\section*{Why does the first quantum correction of the one-component plasma not depend on its structure?}

\textbf{Question.} I model the protons of liquid metallic hydrogen at $5000$~K as point charges in a uniform neutralising background, and I want the first quantum correction to their free energy. The Wigner--Kirkwood formula expresses it as a classical average of the Laplacian of the potential energy, so I expected to need the pair distribution function of the liquid. Yet the result is supposed to contain nothing but the plasma frequency and the temperature. Besides, the Laplacian of $1/r$ vanishes away from the origin, so why is the correction not zero? How does it follow from the Hamiltonian, what becomes of the delta function at contact, and how large is the effect for these protons?

\section*{Answer}

By Poisson's equation the Laplacian of the potential energy has two parts: a delta function for each pair of protons, and a constant that comes from the background. The Coulomb repulsion gives the delta functions zero statistical weight. The constant has the same average in every arrangement of the protons, so it gives a correction that is nonzero and independent of the structure.

\subsection*{1. Premises and conventions}

I use SI units and write $\beta=1/(k_BT)$ and $A=e^2/(4\pi\varepsilon_0)$, so that two isolated protons at distance $r$ have the energy $A/r$. The premises are the following.

\begin{enumerate}
\item There are $N$ nonrelativistic point protons of mass $m$ and charge $e$, interacting electrostatically in a periodic cube of side $L$ and volume $\Omega=L^3$. Their number density is $n=N/\Omega$.
\item The electrons are replaced by a uniform background of charge density $-en$, which does not respond to the positions of the protons. If the volume is changed, the background stays uniform and keeps the system neutral. Its electrostatic energy is counted, and any other free energy it has is left out.
\item The protons are in canonical equilibrium and obey Boltzmann statistics: the trace runs over unsymmetrised states and is divided by $N!$. Spin then contributes a constant factor to the partition function, which I drop.
\item The ratio of the quantum to the classical partition function is expanded term by term in powers of $\hbar$ at fixed $N$, $\Omega$, $T$, $m$ and $e$, and the series is cut after $\hbar^2$. The limit $N\to\infty$ at fixed $n$ is taken in the resulting coefficient.
\end{enumerate}

A prefix $\delta$ on a thermodynamic quantity denotes its term of order $\hbar^2$. The letters $f$, $u$, $s$ and $c_V$ denote free energy, internal energy, entropy and heat capacity at constant volume, each per proton.

The plasma frequency $\omega_p$, the ion-sphere radius $a$ and the thermal wavelength $\lambda$ are defined by
\begin{equation}\label{eq:scales}
\omega_p^2=\frac{ne^2}{\varepsilon_0 m}=\frac{4\pi nA}{m},\qquad
\frac{4\pi}{3}na^3=1,\qquad
\lambda^2=\frac{2\pi\hbar^2\beta}{m}.
\end{equation}
From these I form three dimensionless numbers,
\begin{equation}\label{eq:params}
\Gamma=\frac{\beta A}{a},\qquad
R_s=\frac{mAa}{\hbar^2},\qquad
\eta=\beta\hbar\omega_p .
\end{equation}
Here $\Gamma$ is the Coulomb coupling parameter, and $R_s$ is the ion-sphere radius in units of $\hbar^2/(mA)$, the Bohr radius formed with the \emph{proton} mass.

\subsection*{2. The potential energy and its behaviour at contact}

The wave vectors $\mathbf k$ of the periodic cube have components that are integer multiples of $2\pi/L$, and the periodic delta function is $\delta_L(\mathbf r)=\Omega^{-1}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. The charge density of protons and background is
\begin{equation}
\rho(\mathbf r)=e\sum_{j=1}^N\delta_L(\mathbf r-\mathbf r_j)-en
=\frac{e}{\Omega}\sum_{\mathbf k\ne0}\sum_{j=1}^N e^{i\mathbf k\cdot(\mathbf r-\mathbf r_j)} .
\end{equation}
The background has cancelled the component with $\mathbf k=0$. Poisson's equation gives each remaining Fourier component of the electrostatic potential as that of $\rho$ divided by $\varepsilon_0k^2$. The electrostatic energy, half the integral of charge density times potential, is therefore a double sum over protons $i$ and $j$.

The terms with $i=j$ do not depend on the positions. After the self-energy of an isolated point charge is removed they leave a constant $V_0$, which on dimensional grounds is proportional to $A/L$. The terms with $i\ne j$ combine in pairs, so that
\begin{equation}\label{eq:V}
V=V_0+\sum_{i<j}\phi(\mathbf r_i-\mathbf r_j),\qquad
\phi(\mathbf r)=\frac{4\pi A}{\Omega}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}.
\end{equation}
The Laplacian multiplies each Fourier component by $-k^2$. Adding and subtracting the missing term with $\mathbf k=0$ gives
\begin{equation}\label{eq:poisson}
\nabla_{\mathbf r}^2\phi(\mathbf r)=-4\pi A\left[\delta_L(\mathbf r)-\frac1\Omega\right].
\end{equation}
The constant in the bracket is the contribution of the background, and it is what the bare potential $A/r$ lacks.

Near the origin the difference $\phi-A/r$ has a constant Laplacian and is therefore smooth. Away from the origin and its periodic images $\phi$ itself is smooth, so $\phi$ is bounded below. Let $d$ be the smallest distance between two protons in a configuration, periodic images included. The closest pair contributes $A/d$ plus a bounded amount to $V$, and the other pairs are bounded below. Hence
\begin{equation}\label{eq:bound}
e^{-\beta V}\le C\,e^{-\beta A/d},
\end{equation}
where $C$ is independent of the positions.

A derivative of $V$ of any order grows at most as a power of $1/d$ when $d\to0$, while the right side of \eqref{eq:bound} vanishes faster than any power of $d$. For every polynomial $Q$ in the derivatives of $V$ it follows that
\begin{equation}\label{eq:contact}
Q\,e^{-\beta V}\longrightarrow0\qquad\text{as }d\to0 .
\end{equation}
The derivatives of $Q\,e^{-\beta V}$ have this same form, so they vanish in the limit too. Thus $Q\,e^{-\beta V}$, given the value zero where protons coincide, is a smooth periodic function of all the coordinates. This property makes the averages below finite and permits integration by parts without boundary terms.

\subsection*{3. Expansion of the Boltzmann operator}

Collect the coordinates of all the protons in a vector $x$ and their momenta in a vector $p$. Let $\nabla$ be the gradient with respect to $x$, so that $\nabla^2=\sum_i\nabla_i^2$. The Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m}\nabla^2+V(x).
\end{equation}
I evaluate the trace in the orthonormal plane waves $\Omega^{-N/2}e^{ip\cdot x/\hbar}$, in which each component of $p$ is an integer multiple of $2\pi\hbar/L$:
\begin{equation}\label{eq:trace}
Z=\frac{1}{N!\,\Omega^N}\sum_p\int dx\;e^{-ip\cdot x/\hbar}\,\psi,\qquad
\psi=e^{-\beta H}e^{ip\cdot x/\hbar}.
\end{equation}
Differentiation with respect to $\beta$ shows that $\psi$ obeys the Bloch equation $\partial_\beta\psi=-H\psi$, starting from the plane wave at $\beta=0$. At configurations without coincident protons, define a function $w(x,p,\beta)$ by taking out the plane wave and the classical Boltzmann factor:
\begin{equation}\label{eq:ansatz}
\psi=e^{ip\cdot x/\hbar}\,e^{-\beta(p^2/2m+V)}\,w,\qquad w(x,p,0)=1 .
\end{equation}

When a gradient is moved through the two exponentials it becomes $ip/\hbar+D$, where $D=\nabla-\beta(\nabla V)$. The kinetic operator therefore acts on $w$ as
\begin{equation}
-\frac{\hbar^2}{2m}\left(\frac{ip}{\hbar}+D\right)^2
=\frac{p^2}{2m}-\frac{i\hbar}{m}\,p\cdot D-\frac{\hbar^2}{2m}D^2 .
\end{equation}
The derivative of the Boltzmann factor with respect to $\beta$ supplies $-(p^2/2m+V)$, which cancels the same terms on the other side of the Bloch equation. What remains is
\begin{equation}\label{eq:w}
\partial_\beta w=\frac{i\hbar}{m}\,p\cdot Dw+\frac{\hbar^2}{2m}D^2w,
\end{equation}
where the product rule gives
\begin{equation}\label{eq:D2}
D^2w=\nabla^2w-2\beta\,\nabla V\cdot\nabla w
+\left(\beta^2|\nabla V|^2-\beta\nabla^2V\right)w .
\end{equation}

Insert $w=\sum_{\ell\ge0}\hbar^\ell w_\ell$ and compare powers of $\hbar$ at fixed $p$. At order zero $\partial_\beta w_0=0$, so $w_0=1$. For $\ell\ge1$, with the convention $w_{-1}=0$,
\begin{equation}\label{eq:rec}
\partial_\beta w_\ell=\frac{i}{m}\,p\cdot Dw_{\ell-1}+\frac{1}{2m}D^2w_{\ell-2},
\qquad w_\ell(x,p,0)=0 .
\end{equation}
By induction each $w_\ell$ is a polynomial in $\beta$, in the components of $p$ and in the derivatives of $V$, so \eqref{eq:contact} applies to it. The first term of the recursion adds one factor of $p$ and the second adds none. Consequently $w_\ell$ is even in $p$ for even $\ell$ and odd in $p$ for odd $\ell$.

For $\ell=1$ the recursion reads $\partial_\beta w_1=-(i\beta/m)\,p\cdot\nabla V$, which integrates to
\begin{equation}\label{eq:w1}
w_1=-\frac{i\beta^2}{2m}\,p\cdot\nabla V .
\end{equation}
For $\ell=2$, inserting \eqref{eq:w1} in the first term and using \eqref{eq:D2} on $w_0=1$ in the second gives
\begin{equation}
\partial_\beta w_2=\frac{\beta^2}{2m^2}(p\cdot\nabla)^2V
-\frac{\beta^3}{2m^2}(p\cdot\nabla V)^2
+\frac{\beta^2}{2m}|\nabla V|^2-\frac{\beta}{2m}\nabla^2V .
\end{equation}
Each term is a power of $\beta$, and integration from zero yields
\begin{equation}\label{eq:w2}
w_2=\frac{\beta^3}{6m^2}(p\cdot\nabla)^2V
-\frac{\beta^4}{8m^2}(p\cdot\nabla V)^2
+\frac{\beta^3}{6m}|\nabla V|^2-\frac{\beta^2}{4m}\nabla^2V .
\end{equation}

\subsection*{4. The sum over momenta}

At each order the summand of \eqref{eq:trace} is a Gaussian in $p$ times a polynomial. For a single component $2\pi\hbar\nu/L$ with integer $\nu$, Poisson's summation formula gives
\begin{equation}
\sum_{\nu=-\infty}^{\infty}e^{-\pi\lambda^2\nu^2/L^2}
=\frac{L}{\lambda}\sum_{\nu'=-\infty}^{\infty}e^{-\pi L^2\nu'^2/\lambda^2}.
\end{equation}
The term with $\nu'=0$ equals the integral over $\nu$. Since $\lambda$ is proportional to $\hbar$, the other terms vanish faster than any power of $\hbar$ and contribute nothing to the series. Even powers of the momentum are generated by differentiating this identity with respect to $\lambda^2$, which preserves that property. Odd powers give zero in both the sum and the integral.

We may therefore replace $\Omega^{-N}\sum_p$ by $\int dp/(2\pi\hbar)^{3N}$ at every order. The result is
\begin{equation}\label{eq:Z}
Z=Z_{\rm cl}\,\langle w\rangle,\qquad
Z_{\rm cl}=\frac{1}{N!\,\lambda^{3N}}\int dx\;e^{-\beta V},
\end{equation}
where the angle brackets denote the classical canonical average, with weight proportional to $e^{-\beta(p^2/2m+V)}$.

This weight is even in $p$, so all odd orders average to zero, including the imaginary term $w_1$. The momenta are independent of the positions, and their components have the Gaussian covariance $\langle p_\alpha p_\gamma\rangle=(m/\beta)\delta_{\alpha\gamma}$. Averaging over them replaces $(p\cdot\nabla)^2V$ by $(m/\beta)\nabla^2V$ and $(p\cdot\nabla V)^2$ by $(m/\beta)|\nabla V|^2$. Equation \eqref{eq:w2} then gives
\begin{equation}\label{eq:w2av}
\begin{aligned}
\langle w_2\rangle
&=\frac{\beta^2}{m}\left(\frac16-\frac14\right)\langle\nabla^2V\rangle
+\frac{\beta^3}{m}\left(\frac16-\frac18\right)\langle|\nabla V|^2\rangle\\
&=-\frac{\beta^2}{12m}\langle\nabla^2V\rangle
+\frac{\beta^3}{24m}\langle|\nabla V|^2\rangle .
\end{aligned}
\end{equation}

\subsection*{5. The Wigner--Kirkwood formula}

The two averages in \eqref{eq:w2av} are related by the identity
\begin{equation}
\nabla\cdot\left(e^{-\beta V}\nabla V\right)
=e^{-\beta V}\left(\nabla^2V-\beta|\nabla V|^2\right).
\end{equation}
By \eqref{eq:contact} the vector field $e^{-\beta V}\nabla V$ is smooth and periodic, including at contact. The integral of its divergence over all configurations is therefore zero, which means
\begin{equation}\label{eq:parts}
\beta\,\langle|\nabla V|^2\rangle=\langle\nabla^2V\rangle .
\end{equation}
With this relation \eqref{eq:w2av} reduces to $\langle w_2\rangle=-\beta^2\langle\nabla^2V\rangle/(24m)$.

The free energy is given by $\beta F=-\ln Z_{\rm cl}-\ln\langle w\rangle$. Because $\langle w\rangle$ has no term linear in $\hbar$, the $\hbar^2$ term of its logarithm is $\hbar^2\langle w_2\rangle$. Hence
\begin{equation}\label{eq:WK}
\beta\,\delta F
=\frac{\hbar^2\beta^2}{24m}\Big\langle\sum_i\nabla_i^2V\Big\rangle
=\frac{\hbar^2\beta^3}{24m}\Big\langle\sum_i|\nabla_iV|^2\Big\rangle .
\end{equation}
This is the Wigner--Kirkwood formula. Its second form is proportional to the mean square force on the protons. Since the potential energy \eqref{eq:V} of the protons is not constant, their correction is strictly positive, which already rules out the value zero.

\subsection*{6. Poisson's equation fixes the average}

Each pair term in \eqref{eq:V} is differentiated twice with respect to $\mathbf r_i$ and twice with respect to $\mathbf r_j$, and the two contributions are equal. The total Laplacian is thus a sum of \eqref{eq:poisson} over the $N(N-1)$ ordered pairs. Using $4\pi AN/\Omega=m\omega_p^2$, we obtain
\begin{equation}\label{eq:lap}
\sum_i\nabla_i^2V=(N-1)\,m\omega_p^2
-4\pi A\sum_{i\ne j}\delta_L(\mathbf r_i-\mathbf r_j).
\end{equation}
Define the classical pair distribution function $g$ by
\begin{equation}
\Big\langle\sum_{i\ne j}\delta_L(\mathbf r-\mathbf r_i+\mathbf r_j)\Big\rangle=Nn\,g(\mathbf r).
\end{equation}
The average of \eqref{eq:lap} is then
\begin{equation}\label{eq:g0}
\Big\langle\sum_i\nabla_i^2V\Big\rangle=m\omega_p^2\,\big[N-1-N\,g(0)\big].
\end{equation}
So the pair distribution does enter, through its value at contact. That value is an integral of $e^{-\beta V}$ over configurations in which two protons coincide, and by \eqref{eq:bound} the integrand vanishes there. Thus $g(0)=0$ at every finite temperature, and
\begin{equation}\label{eq:sum}
\Big\langle\sum_i\nabla_i^2V\Big\rangle=(N-1)\,m\omega_p^2 .
\end{equation}
Keeping the delta functions therefore gives the same value as omitting the coincident configurations, as was done in \eqref{eq:ansatz}.

Equation \eqref{eq:g0} also shows the role of the repulsion. If all configurations had equal weight, $g$ would equal $(N-1)/N$ everywhere, and the delta functions would cancel the background term. The Boltzmann factor removes the negative contribution at contact and leaves the positive one. Away from contact, \eqref{eq:lap} has the same value in each single configuration, whether disordered or crystalline, so no further information about $g$ is needed.

Now insert \eqref{eq:sum} in \eqref{eq:WK} and divide by $N$. The explicit mass cancels, and $(N-1)/N$ tends to one, leaving $\beta\,\delta f=\eta^2/24$. To express this through $\Gamma$ and $R_s$, note that \eqref{eq:scales} gives $A/(ma^3)=\omega_p^2/3$, so that
\begin{equation}\label{eq:eta}
\eta^2=\frac{3\beta^2\hbar^2A}{ma^3}
=3\left(\frac{\beta A}{a}\right)^2\frac{\hbar^2}{mAa}
=\frac{3\Gamma^2}{R_s}.
\end{equation}
The result is
\begin{equation}\label{eq:result}
\boxed{\;\frac{\delta f}{k_BT}=\frac{1}{24}\left(\frac{\hbar\omega_p}{k_BT}\right)^2=\frac{\Gamma^2}{8R_s}\;}
\end{equation}
Eliminating $\hbar^2$ in favour of the thermal wavelength gives the equivalent form
\begin{equation}\label{eq:lambda}
\frac{\delta f}{k_BT}=\frac{\Gamma}{16\pi}\left(\frac{\lambda}{a}\right)^2 .
\end{equation}
No expansion in $\Gamma$ was made. Equation \eqref{eq:result} is the $\hbar^2$ term at any $\Gamma>0$ for nonrelativistic point charges with Boltzmann statistics in a rigid uniform background.

\subsection*{7. Energy, entropy, heat capacity and pressure}

Written in the variables $n$ and $T$, the correction is
\begin{equation}\label{eq:df}
\delta f=\frac{\hbar^2e^2\,n}{24\,\varepsilon_0\,m\,k_BT}.
\end{equation}
The internal energy is $u=\partial(\beta f)/\partial\beta$ at fixed $n$. Since $\beta\,\delta f$ is proportional to $\beta^2$, the derivative brings down a factor of two:
\begin{equation}\label{eq:du}
\frac{\delta u}{k_BT}=2\,\frac{\delta f}{k_BT}=\frac{\eta^2}{12}=\frac{\Gamma^2}{4R_s}.
\end{equation}
Both $\delta f$ and $\delta u$ are proportional to $n/T$. The relations $s=-\partial f/\partial T$ and $c_V=\partial u/\partial T$ at fixed $n$, and $P=n^2\,\partial f/\partial n$ at fixed $T$, therefore give
\begin{equation}\label{eq:thermo}
\delta s=k_B\frac{\eta^2}{24},\qquad
\delta c_V=-k_B\frac{\eta^2}{12},\qquad
\delta P=n\,\delta f .
\end{equation}
The pressure here refers to compression of the protons together with their background, as laid down in the second premise.

The energy correction can be split into kinetic and potential parts. For a parameter $\xi$ in the Hamiltonian, the cyclic property of the trace makes $\partial F/\partial\xi$ equal to the quantum thermal average of $\partial H/\partial\xi$. The kinetic operator is proportional to $1/m$, and the whole potential energy is proportional to $A$. Hence
\begin{equation}
u_{\rm kin}=-m\frac{\partial f}{\partial m},\qquad
u_{\rm pot}=A\frac{\partial f}{\partial A}.
\end{equation}
The classical free energy per proton depends on the mass through the term $k_BT\ln(n\lambda^3)$, which gives the kinetic energy $\frac32k_BT$. The correction \eqref{eq:df} is proportional to $A/m$, so each of the two operations reproduces it. Through order $\hbar^2$,
\begin{equation}\label{eq:kin}
\delta u_{\rm kin}=\delta u_{\rm pot}=\delta f,\qquad
u_{\rm kin}=k_BT\left(\frac32+\frac{\eta^2}{24}\right).
\end{equation}
The two equal parts add up to \eqref{eq:du}.

They also satisfy the virial theorem. In coordinates scaled by $L$, the kinetic operator is proportional to $L^{-2}$ and the potential energy to $L^{-1}$. Taking $\xi=L$ then gives $P=n(2u_{\rm kin}+u_{\rm pot})/3$. By \eqref{eq:thermo} and \eqref{eq:kin}, the $\hbar^2$ term of each side is $n\,\delta f$.

\subsection*{8. Two solvable models with different structures}

\emph{Independent neighbours.} Fix one proton at the origin of infinite space. Place the others independently of each other, with mean density $n\,e^{-\beta A/r}$, and let each exert the bare Coulomb force of magnitude $A/r^2$. In the square of the total force, the cross terms between different neighbours average to zero by isotropy. The substitution $t=\beta A/r$ evaluates the remaining terms:
\begin{equation}
\langle|\text{force}|^2\rangle
=n\int_0^\infty4\pi r^2\,\frac{A^2}{r^4}\,e^{-\beta A/r}\,dr
=\frac{4\pi nA}{\beta}\int_0^\infty e^{-t}\,dt
=\frac{m\omega_p^2}{\beta}.
\end{equation}
Inserted in the second form of \eqref{eq:WK}, this mean square force per proton gives $\beta\,\delta f=\eta^2/24$. The coefficient of \eqref{eq:result} thus appears in this model from the forces between protons, without any use of the Laplacian.

\emph{A proton bound in its ion sphere.} Put one proton inside a sphere of background of radius $a$. At distance $r$ from the centre the enclosed background charge is $-er^3/a^3$, so Gauss's law gives a restoring force of magnitude $Ar/a^3$. Define an oscillator model by continuing this linear force to all $r$. Its frequency $\omega_0$ satisfies $\omega_0^2=A/(ma^3)=\omega_p^2/3$.

Each Cartesian direction has the levels $\hbar\omega_0(\nu+\frac12)$ with $\nu=0,1,2,\dots$ With $y=\beta\hbar\omega_0=\eta/\sqrt3$, the geometric series gives the partition function $1/[2\sinh(y/2)]$ per direction, against the classical value $1/y$. The difference $\Delta f_{\rm osc}$ between the quantum and classical free energies, to all orders in $\hbar$, is therefore
\begin{equation}\label{eq:osc}
\beta\,\Delta f_{\rm osc}=3\ln\frac{\sinh(y/2)}{y/2}
=3\sum_{\nu=1}^\infty\ln\left(1+\frac{y^2}{4\pi^2\nu^2}\right),
\end{equation}
where the last step uses Euler's product for the hyperbolic sine. For $z\ge0$ we have $z-z^2/2\le\ln(1+z)\le z$. Applying this to each term, with $\sum\nu^{-2}=\pi^2/6$ and $\sum\nu^{-4}=\pi^4/90$, gives
\begin{equation}\label{eq:oscbound}
\frac{\eta^2}{24}\left(1-\frac{\eta^2}{360}\right)\le\beta\,\Delta f_{\rm osc}\le\frac{\eta^2}{24}.
\end{equation}
The $\hbar^2$ term again equals \eqref{eq:result}, this time obtained from the energy levels. For the oscillator model, \eqref{eq:oscbound} also bounds the sum of all higher orders.

\subsection*{9. Numbers for the protons}

Take $T=5000$~K, let $m$ be the proton mass, and assume a number density $n=600\ \mathrm{nm}^{-3}$, which corresponds to a proton mass density of $1.00\ \mathrm{g/cm^3}$. The density is an assumed parameter, and the following values belong to the rigid-background model of liquid metallic hydrogen at that density.

The definitions \eqref{eq:scales} give the lengths and energies
\begin{equation}
\begin{aligned}
a&=0.0736\ \mathrm{nm}, & \lambda&=0.0246\ \mathrm{nm},\\
\hbar\omega_p&=0.671\ \mathrm{eV}, & k_BT&=0.431\ \mathrm{eV},
\end{aligned}
\end{equation}
and the parameters \eqref{eq:params} are
\begin{equation}
\Gamma=45.4,\qquad R_s=2552,\qquad \eta=1.558.
\end{equation}
Both forms of \eqref{eq:result} yield
\begin{equation}
\frac{\delta f}{k_BT}=\frac{\eta^2}{24}=\frac{\Gamma^2}{8R_s}=0.1011.
\end{equation}
The thermal wavelength is about a third of the ion-sphere radius, and in \eqref{eq:lambda} the square of this ratio is multiplied by $\Gamma/(16\pi)=0.904$, which makes the correction about a tenth of $k_BT$ per proton. At the same $\eta$, the oscillator model \eqref{eq:osc} gives $\beta\,\Delta f_{\rm osc}=0.1005$, which lies $0.67$ percent below its own $\hbar^2$ term.

The temperature is varied in the figure at fixed $n=600\ \mathrm{nm}^{-3}$, to compare the term $\eta^2/24\propto T^{-2}$, common to the plasma and the oscillator model, with the full oscillator result \eqref{eq:osc} and its lower bound from \eqref{eq:oscbound}. At $T=5000$~K and above, the three curves nearly coincide. On cooling they separate, and the $\hbar^2$ term increasingly overestimates the full correction of the oscillator model.

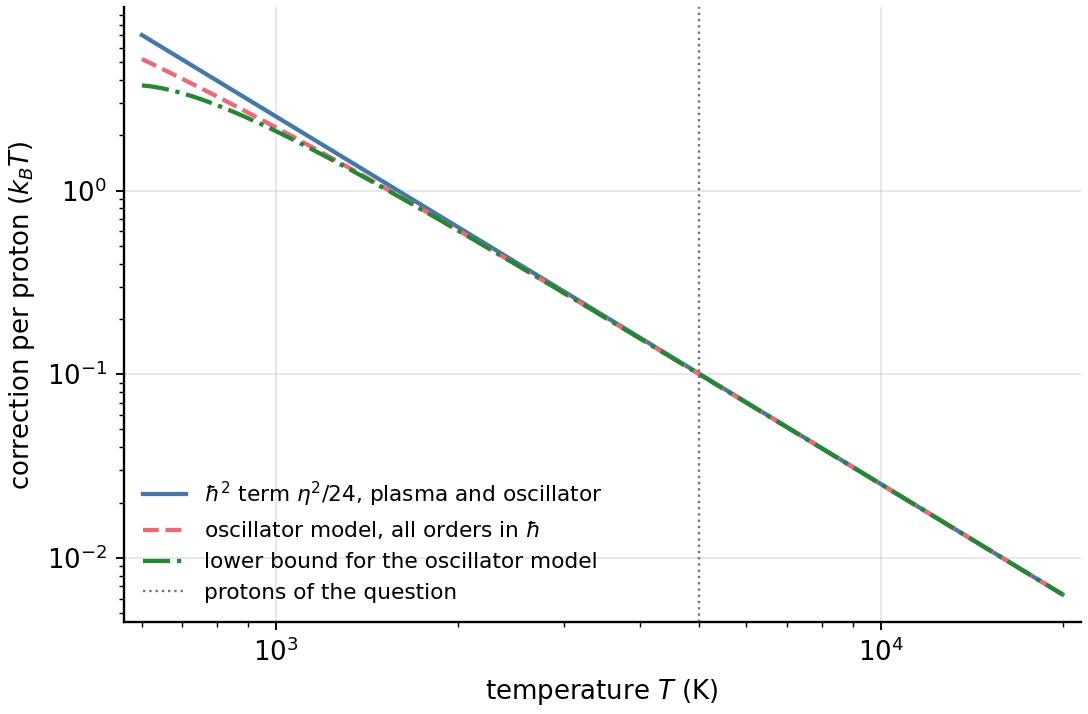

For the plasma, equations \eqref{eq:df}, \eqref{eq:du} and \eqref{eq:thermo} give
\begin{equation}
\begin{aligned}
\delta f&=43.6\ \mathrm{meV}, & \delta u&=87.1\ \mathrm{meV},\\
\delta s&=0.101\,k_B, & \delta c_V&=-0.202\,k_B,\\
\delta P&=4.19\ \mathrm{GPa}.
\end{aligned}
\end{equation}
By \eqref{eq:kin}, half of $\delta u$ is kinetic. Through order $\hbar^2$, the mean kinetic energy of a proton in the model therefore rises from the classical $646$~meV to $690$~meV, an increase of $6.7$ percent.